Exchange splitting under linear unscreening

Student: A frozen core holds equally many up and down electrons. How can leaving it out change the exchange splitting?

Lecturer: Through the nonlinearity of exchange in the density. Take Hartree atomic units, collinear spins and exchange in the local spin-density approximation (LSDA), without correlation. The core density n_c is frozen and unpolarised. With valence density n_v, the total is n = n_c + n_v, and the magnetisation m = n↑ − n↓ obeys 0 ≤ m ≤ n_v. Write v_σ(n, m) for the exchange potential of spin σ and δ(n, m) = v↑ − v↓ for the local splitting.

Let a reference atom have valence density n₀ and magnetisation m₀, and let its screened pseudopotential be

U + V_H[n₀] + v_σ(n_c + n₀, m₀).

V_H is the Hartree potential. U contains the nucleus, the electrostatic potential of the core and the repulsion that replaces orthogonality to the core. We assume that U is independent of spin and valence state, and that pseudo and true valence densities coincide.

Linear unscreening subtracts the Hartree and exchange potentials of the valence electrons alone, leaving the ionic potential

W_σ = U + v_σ(n_c + n₀, m₀) − v_σ(n₀, m₀).   (1)

In the solid one adds back V_H[n_v] + v_σ(n_v, m). For m₀ = 0, W_σ is the same for both spins, so the splitting comes out as δ(n_v, m) in place of δ(n_c + n_v, m).

First route: the energy of the exchange hole

Student: Then I need δ, and I won't take the exchange energy on trust.

Lecturer: In a uniform gas, spin σ fills a Fermi sphere of radius k, with n_σ = k³/(6π²). Its density matrix at separation u is

ρ(u) = [1/(2π²)] ∫₀^k q² [sin(qu)/(qu)] dq = 3n_σ j₁(ku)/(ku),

where j₀ and j₁ denote spherical Bessel functions. With x = ku, the exchange energy per volume is

e_σ = −(1/2) ∫ [ρ(u)²/u] d³u = −(18π n_σ²/k²) ∫₀^∞ [j₁(x)²/x] dx.

The relations j₀′ = −j₁ and j₁′ = j₀ − 2j₁/x give (j₀² + j₁²)′ = −4j₁²/x. The bracket falls from 1 to 0, so the integral is 1/4. Eliminating k gives e_σ = −(3/4)(6/π)^(1/3) n_σ^(4/3). Add the spins, using 2n_σ = n ± m and C = (3/π)^(1/3):

e(n, m) = −(3C/8)[(n + m)^(4/3) + (n − m)^(4/3)].   (2)

The LSDA applies (2) at each point. The potentials are ∂e/∂n_σ = ∂e/∂n ± ∂e/∂m = −C(n ± m)^(1/3), with the upper sign for spin up. Hence

δ = −C[(n + m)^(1/3) − (n − m)^(1/3)].   (3)

The even powers of m cancel in the binomial series, leaving

δ = −K(n) m [1 + (5/27)(m/n)² + …],
K(n) = (2/3)(3/π)^(1/3) n^(−2/3).   (4)

For m ≪ n_v, omitting the core therefore multiplies the splitting by

K(n_v)/K(n_c + n_v) = (1 + n_c/n_v)^(2/3).   (5)

Student: That is a statement about one point. Where is the Stoner parameter?

Lecturer: Put m = M s(r), where s integrates to one over an atom and M is the spin moment per atom in Bohr magnetons. At fixed n, expanding (2) gives e(n, m) − e(n, 0) = −K(n)m²/4 to second order. Define the Stoner parameter I by writing the exchange energy gained per atom as −IM²/4. Then

I = ∫ K(n_c + n_v) s² d³r,   I_lin = ∫ K(n_v) s² d³r,   (6)

where I_lin is the value under linear unscreening. The two integrands differ by the factor (5).

Second route: the Fock level at the Fermi surface

Student: Everything there hangs on one energy formula. Can you reach the splitting without it?

Lecturer: Yes, from a one-electron level. In a uniform gas with a neutralising background, the Fock operator shifts a plane wave of wave vector k by

Σ_σ(k) = −∫ [4π/|k − q|²] d³q/(2π)³,

where q runs over the occupied sphere of the same spin, of radius k_σ.

Student: That depends on k, whereas v_σ is one number. Which k do you pick?

Lecturer: The chemical potential decides. By Koopmans' theorem, adding an electron at the Fermi surface with the other orbitals fixed costs k_σ²/2 + Σ_σ(k_σ). The Kohn–Sham description has the same plane waves and assigns that electron the energy k_σ²/2 + v_σ. So v_σ = Σ_σ(k_σ).

Put k on the surface and use p = q − k, with polar angle θ measured from the inward normal. The occupied sphere is then 0 < p < 2k_σ cos θ with θ < π/2. The p² of the volume element cancels the Coulomb denominator:

v_σ = −(1/π) ∫₀^(π/2) 2k_σ cos θ sin θ dθ = −k_σ/π.

Thus δ = −(k↑ − k↓)/π. The excess up electrons occupy the shell between the two spheres. For small m the shell is thin and lies at k_F = (3π²n)^(1/3), so counting its states gives m = 4πk_F²(k↑ − k↓)/(2π)³. It follows that

δ = −2πm/k_F² = −(2/3)(3/π)^(1/3) m n^(−2/3),   (7)

which is the leading term of (4). Without the core, the same m is spread over a Fermi surface whose area is smaller by the factor (n_v/n)^(2/3). The shell is thicker by the inverse factor, and that is (5).

Student: And I, with no energy to expand?

Lecturer: Let the states at the Fermi level have the normalised density s(r), so that repopulating them produces m = M s. First-order perturbation theory puts their down level above their up level by

Δ = −∫ s δ d³r = M ∫ K s² d³r.

Defining I by Δ = IM gives (6) again.

What each route assumes

Student: So which premises did you use where?

Lecturer: The first route assumes that the energy is local: each point carries the exchange hole of a uniform gas at the local spin densities. Its I is a curvature of the energy, taken at fixed total density and fixed shape s, and it needs no statement about individual levels.

The second assumes that the potential is local: each point has two Fermi spheres, filled by core and valence electrons together. It uses Koopmans' theorem in the uniform gas. Its I is a level splitting per unit moment, and it equals the first I under the added premise that the split states have the same shape as the magnetisation.

Both assume a frozen unpolarised core, the same n_v and m in the two schemes, no correlation, and m ≪ n_v for the factor (5). Since both start from the uniform gas, their agreement checks the algebra and leaves locality a premise.

Student: Then perhaps the overestimate disappears at large m.

Lecturer: Write (3) as

−δ = (C/3) ∫ (n + t)^(−2/3) dt, with t from −m to m.

The integrand decreases as n grows. Removing a positive n_c therefore enlarges |δ| throughout 0 < m ≤ n_v.

Student: I could unscreen a polarised atom instead, and keep two ionic potentials.

Lecturer: Then (1) contributes a fixed splitting of its own. At n_v = n₀, to first order in m and m₀, the total is

δ_lin = −K(n_v) m + [K(n_v) − K(n_c + n_v)] m₀.

This is correct at m = m₀. Its slope in m is still too steep by the factor (5), and it splits the spins even at m = 0.

Subtract V_H[n₀] + v_σ(n_c + n₀, m₀) instead. The ionic potential is then U, whatever m₀ was. Store n_c with it and add V_H[n_v] + v_σ(n_c + n_v, m) in the solid. Under our premises on U and the core, this one spin-independent ionic potential reproduces the full potential at every polarisation, with no expansion in m.

A model for bcc iron

Student: The factor (5) might be large just where the magnetisation has little weight.

Lecturer: By (6), I_lin/I is the average of that factor with weight K(n)s², so the overlap of core and magnetisation decides. Take non-overlapping model atoms built from the normalised shape

f(r; λ) = λ⁷ r⁴ exp(−λr)/(4π·6!).

Assume 8 valence electrons with λ = 6 per bohr and a core shell of 8 electrons with λ = 8 per bohr, and let s be the valence shape. At radii of 0.5, 1 and 2 bohr the factor (5) is 2.42, 1.59 and 1.09. Integrating (6) over all space gives

I = 1.02 eV,   I_lin = 1.61 eV,

a ratio of 1.58 for this model.

Student: Does the moment grow by the same ratio?

Lecturer: That needs a band. Assume a rigid half-filled band at zero temperature, with an assumed M_s = 3 states per spin and atom, and let the other valence electrons stay paired. Take its density of states per spin and atom to be D(ε) = D₀ sech²(2D₀ε/M_s). Shifting the spins by ∓Δ/2 leaves the Fermi level at ε = 0 by symmetry, so M is the integral of D from −Δ/2 to Δ/2. With Δ = IM,

M = M_s tanh(ID₀M/M_s).   (8)

The tanh is concave for positive argument and starts with unit slope, so a positive solution exists when ID₀ > 1 and is absent otherwise.

Fix D₀ so that (8), with the core included, gives the compiled spin moment of bcc Fe, 2.13 Bohr magnetons per atom (Ekholm 2018). This requires D₀ = 1.22 per eV, or ID₀ = 1.25. Linear unscreening raises the product to 1.97 and the model's moment to 2.86 Bohr magnetons. The moment grows by the factor 1.34, less than I does, as it approaches the bound M_s.

Student: You used Δ = IM at moments that are hardly infinitesimal.

Lecturer: Insert the unexpanded (3) into Δ = −∫ s δ d³r at each scheme's moment. The splitting exceeds its first-order value by 0.43 % with the core and by 2.5 % without it, against the 58 % by which I_lin exceeds I.

The threshold in (8) moves as well. For D₀ between 0.619 and 0.978 per eV, the model is unmagnetised when the core density is included and ferromagnetic under linear unscreening.

D₀ is varied in the plot, which shows the moment from (8) at fixed M_s = 3, with I = 1.02 eV for the included core and I_lin = 1.61 eV for linear unscreening. Each curve rises steeply from its own threshold, and the gap between them narrows at large D₀ as both approach M_s. At the D₀ fitted to iron, leaving out the core lifts the moment from 2.13 to 2.86 Bohr magnetons.

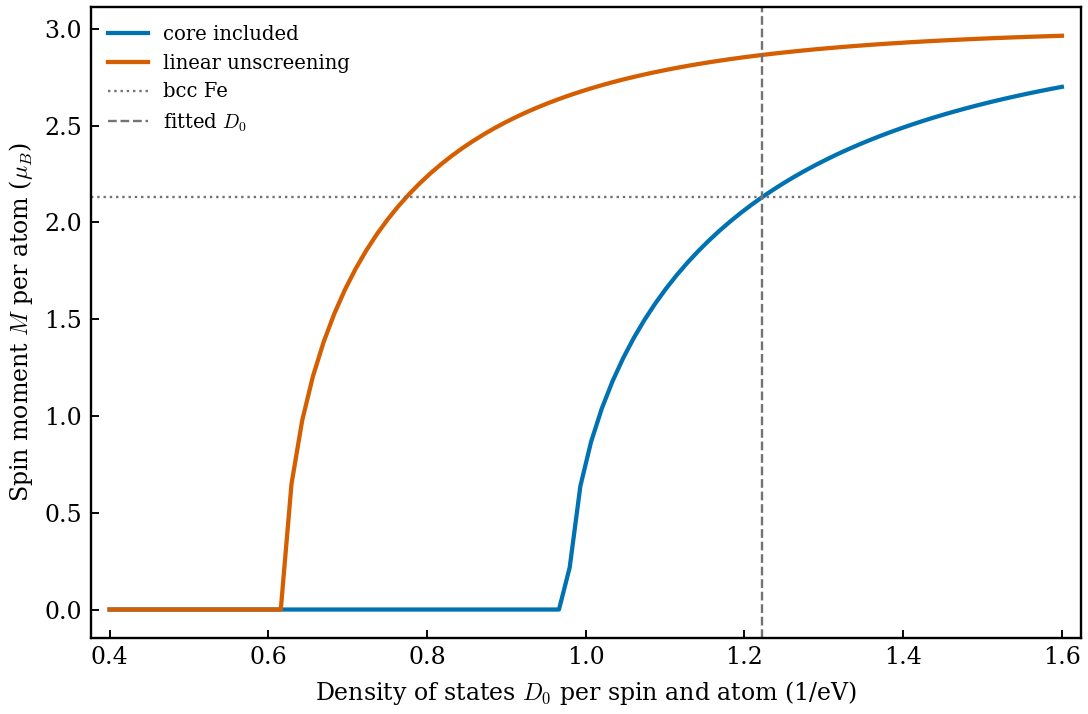

